## Do stronger breathing-mode pairs superconduct better?

*I picture Ba$_{1-x}$K$_x$BiO$_3$ as a lattice of Bi sites, each with its own breathing oscillator. Two electrons on one site share the distortion and bind if the phonon attraction beats the repulsion $U$. Does stronger coupling then raise $T_c$? How do the pairs move, and do they repel each other?*

## Answer

In this model stronger coupling binds the pairs more tightly and lowers $T_c$ exponentially when $U=0$. The four problems below derive this from the Holstein–Hubbard Hamiltonian on a simple cubic lattice,

$$H=-t\sum_{\langle ij\rangle\sigma}(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.})+U\sum_i n_{i\uparrow}n_{i\downarrow}+\hbar\omega\sum_i a_i^\dagger a_i+g\hbar\omega\sum_i n_i(a_i+a_i^\dagger).$$

Each bond $\langle ij\rangle$ is counted once, $n_i=n_{i\uparrow}+n_{i\downarrow}$, and $g>0$. The oscillators are independent, with one frequency $\omega$.

### Problem 1: What binds a pair?

**Remove the linear electron–phonon coupling and find the pair binding energy.**

**Solution.** Apply the Lang–Firsov transformation $\tilde H=e^SHe^{-S}$ with $S=g\sum_i n_i(a_i^\dagger-a_i)$. Since $[S,a_i]=-gn_i$, the oscillator operator becomes $a_i-gn_i$. The phonon and coupling terms on one site give

$$\hbar\omega(a^\dagger-gn)(a-gn)+g\hbar\omega n(a+a^\dagger-2gn)=\hbar\omega a^\dagger a-E_pn^2,\qquad E_p=g^2\hbar\omega.$$

With $n^2=n+2n_\uparrow n_\downarrow$, the on-site interaction becomes $U-2E_p$. At $t=0$, breaking a pair into two electrons on separate sites therefore costs

$$D=2E_p-U.$$

Pairs are bound when $D>0$, which is assumed from here on.

The coupling now sits in the hopping. A hop from $i$ to $j$ becomes $-t\,c^\dagger_{j\sigma}c_{i\sigma}X_{ji}$, where

$$X_{ji}=e^{g\sqrt2\,(d^\dagger-d)},\qquad d=\frac{a_j-a_i}{\sqrt2}.$$

Each hop displaces the relative oscillator $d$ by $g\sqrt2$.

### Problem 2: How does a pair move, and what does its neighbour feel?

**Find the pair Hamiltonian to second order in $t$, with all displaced oscillators in their ground state before and after.**

**Solution.** One hop breaks the pair and may create $n$ quanta of the relative oscillator, at an energy cost $D+n\hbar\omega$. Set $r=2g^2$. The matrix elements of the displacement are

$$\langle n|X_{ji}|0\rangle=e^{-r/2}\frac{r^{n/2}}{\sqrt{n!}},\qquad \langle0|X_{ji}|n\rangle=e^{-r/2}\frac{(-1)^nr^{n/2}}{\sqrt{n!}}.$$

*The pair moves.* The second electron follows the first, so $X_{ji}$ acts twice and the product of matrix elements alternates in sign. Either spin can go first, which gives a factor 2. With $b_i=c_{i\downarrow}c_{i\uparrow}$, the process is $-t_b\,b_j^\dagger b_i$, where

$$t_b=2t^2e^{-2g^2}\sum_{n=0}^\infty\frac{(-2g^2)^n}{n!\,(D+n\hbar\omega)}.$$

*The pair stays.* The first electron returns, so $X_{ij}=X_{ji}^\dagger$ acts second and every term is positive. A pair next to an empty site is lowered by

$$\kappa=2t^2e^{-2g^2}\sum_{n=0}^\infty\frac{(2g^2)^n}{n!\,(D+n\hbar\omega)}.$$

If both sites hold pairs, the Pauli principle blocks the hop. With $N_i=b_i^\dagger b_i$, the energy of a bond is

$$-\kappa[N_i(1-N_j)+N_j(1-N_i)]=-\kappa(N_i+N_j)+2\kappa N_iN_j.$$

The neighbour repulsion is therefore $V=2\kappa$. On the cubic lattice, with six neighbours per site,

$$H_b=-t_b\sum_{\langle ij\rangle}(b_i^\dagger b_j+\text{h.c.})+V\sum_{\langle ij\rangle}N_iN_j-6\kappa\sum_iN_i+\text{const}\times\sum_iN_i,$$

with at most one pair on a site. The last constant is the pair energy at $t=0$.

### Problem 3: Why is the motion suppressed but not the repulsion?

**Compare $t_b$ and $V$ at strong coupling for $U=0$.**

**Solution.** Write $\delta=D/\hbar\omega$ and use $1/(\delta+n)=\int_0^1s^{\delta+n-1}ds$. Summing the exponential series gives

$$t_b=\frac{2t^2}{\hbar\omega}e^{-r}\int_0^1s^{\delta-1}e^{-rs}ds,\qquad V=\frac{4t^2}{\hbar\omega}e^{-r}\int_0^1s^{\delta-1}e^{rs}ds.$$

At $U=0$, $\delta=r=2g^2$, so

$$t_b=\frac{2t^2}{\hbar\omega}e^{-4g^2}J(r),\qquad J(r)=\int_0^1\left(se^{1-s}\right)^r\frac{ds}{s}.$$

Because $se^{1-s}\le1$ on this interval, $J$ decreases as $r$ grows. At fixed $t$ and $\omega$, $t_b$ thus falls at least as fast as $e^{-4g^2}$.

For large $r$ the integral comes from the neighbourhood of $s=1$, where $\ln s+1-s\simeq-(1-s)^2/2$. Half a Gaussian gives $J\simeq\sqrt{\pi/(2r)}$, and hence

$$t_b\simeq\frac{\sqrt\pi\,t^2}{g\hbar\omega}\,e^{-4g^2}\qquad(g\to\infty,\ U=0).$$

For $V$, the weights $e^{-r}r^n/n!$ form a Poisson distribution with mean $r$. The function $1/(D+n\hbar\omega)$ is convex in $n$, so its average is at least its value at the mean. It is also at most $1/D$. Therefore

$$\frac{4t^2}{D+2E_p}\le V\le\frac{4t^2}{D},\qquad\text{and at }U=0:\quad \frac{t^2}{E_p}\le V\le\frac{2t^2}{E_p}.$$

The repulsion has no exponential factor. A virtual hop and its return undo each other's displacement, while a moving pair must carry the whole distortion to the next site.

How far do the pair hopping and the neighbour repulsion separate as the coupling grows? The plot shows $t_b$ and $V$ against $g^2$ at $U=0$, both in units of $t^2/\hbar\omega$, on a logarithmic scale. From $g^2=$ 2 to $g^2=$ 6, $V$ falls only by a factor of 3.1, while $t_b$ falls by a factor of 1.6 × 10⁷.

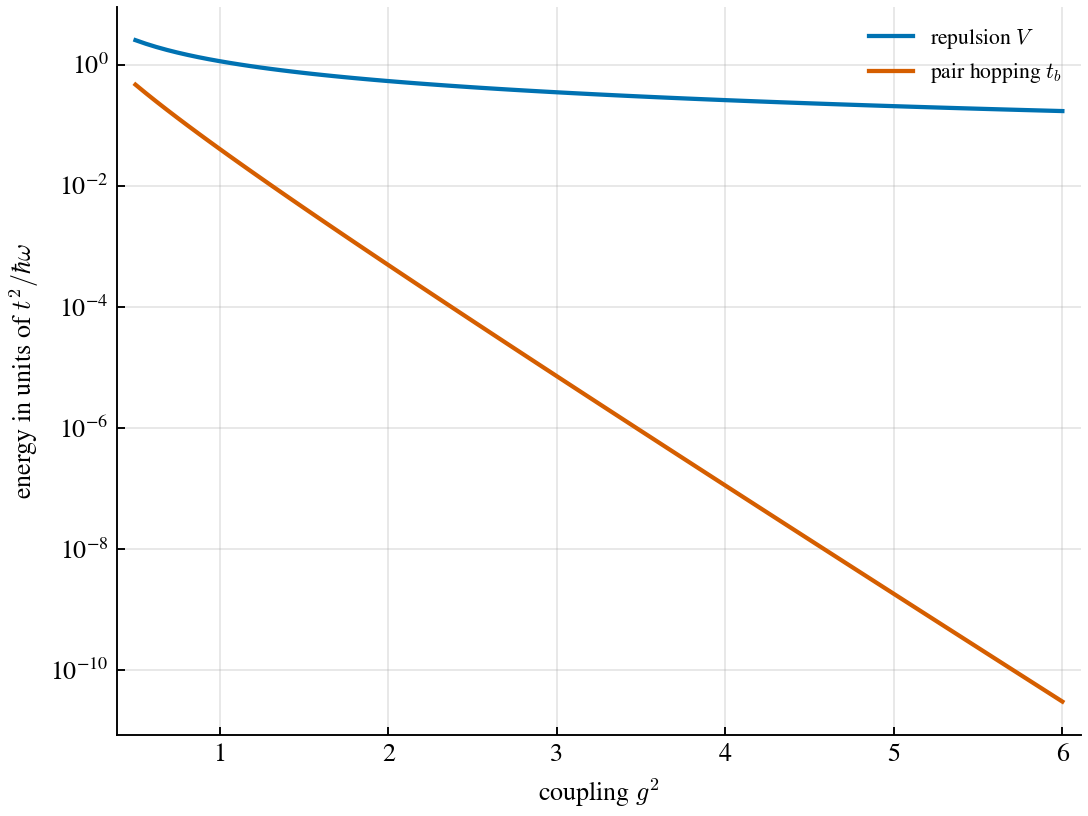

### Problem 4: What is $T_c$ in the breathing-mode model?

**Find the condensation temperature of dilute pairs and evaluate it for a model of Ba$_{1-x}$K$_x$BiO$_3$.**

**Solution.** A single pair has the band $-2t_b(\cos k_xa+\cos k_ya+\cos k_za)$, with lattice constant $a$. Its expansion about $k=0$ has the kinetic term $t_ba^2k^2$, so

$$m^{**}=\frac{\hbar^2}{2t_ba^2}.$$

Now treat the dilute pairs as an ideal Bose gas with this mass and density $n_b$, leaving out the hard core and $V$. At $T_c$ the chemical potential reaches the band bottom:

$$n_b=\int\frac{d^3k}{(2\pi)^3}\frac{1}{e^{\hbar^2k^2/2m^{**}k_BT_c}-1}=\zeta(3/2)\left(\frac{m^{**}k_BT_c}{2\pi\hbar^2}\right)^{3/2}.$$

Solving for the temperature,

$$k_BT_c=C\,\frac{\hbar^2n_b^{2/3}}{m^{**}}=2t_b\,C\,(n_ba^3)^{2/3},\qquad C=\frac{2\pi}{\zeta(3/2)^{2/3}}.$$

Here $C=$ 3.31. At fixed pair density, $T_c$ is proportional to $t_b$ and inherits its factor $e^{-4g^2}$ at $U=0$.

**Pair density.** Count formal charges Ba$^{2+}$, K$^+$ and O$^{2-}$. Neutrality gives Bi the average charge $4+x$, which is $1-x$ electrons per site relative to Bi$^{5+}$. If all of them pair, $n_ba^3=(1-x)/2$. Take the dilute model composition $x=$ 0.98, so that $n_ba^3=$ 0.0100.

**Parameters.** The assumed values are $\hbar\omega=$ 60 meV, $t=$ 30 meV, $a=$ 0.4 nm, $U=0$, and the three couplings $g^2$ in the table.

| $g^2$ | $D$ (meV) | $V$ (meV) | $t_b$ (meV) | $m^{**}/m_e$ | $T_c$ (K) |
|---|---|---|---|---|---|
| 2 | 240 | 7.99 | 0.00730 | 3.26 × 10⁴ | 0.0260 |
| 4 | 480 | 3.87 | 1.65 × 10⁻⁶ | 1.44 × 10⁸ | 5.90 × 10⁻⁶ |
| 6 | 720 | 2.55 | 4.44 × 10⁻¹⁰ | 5.36 × 10¹¹ | 1.59 × 10⁻⁹ |

In the first row, the second-order energy lowering of an isolated pair, $6\kappa$, is 0.0999 of $D$; in the other rows the fraction is smaller. At this density $k_BT_c=$ 0.308 $t_b$ in every row.

From the first row to the last, the binding energy grows by a factor of 3, while $T_c$ falls by a factor of 1.64 × 10⁷. These are results of the assumed model, not predictions for the compound. They answer the question within it: **the distortion that binds a pair also has to travel with it, so tighter binding here means a heavier pair and a lower $T_c$.**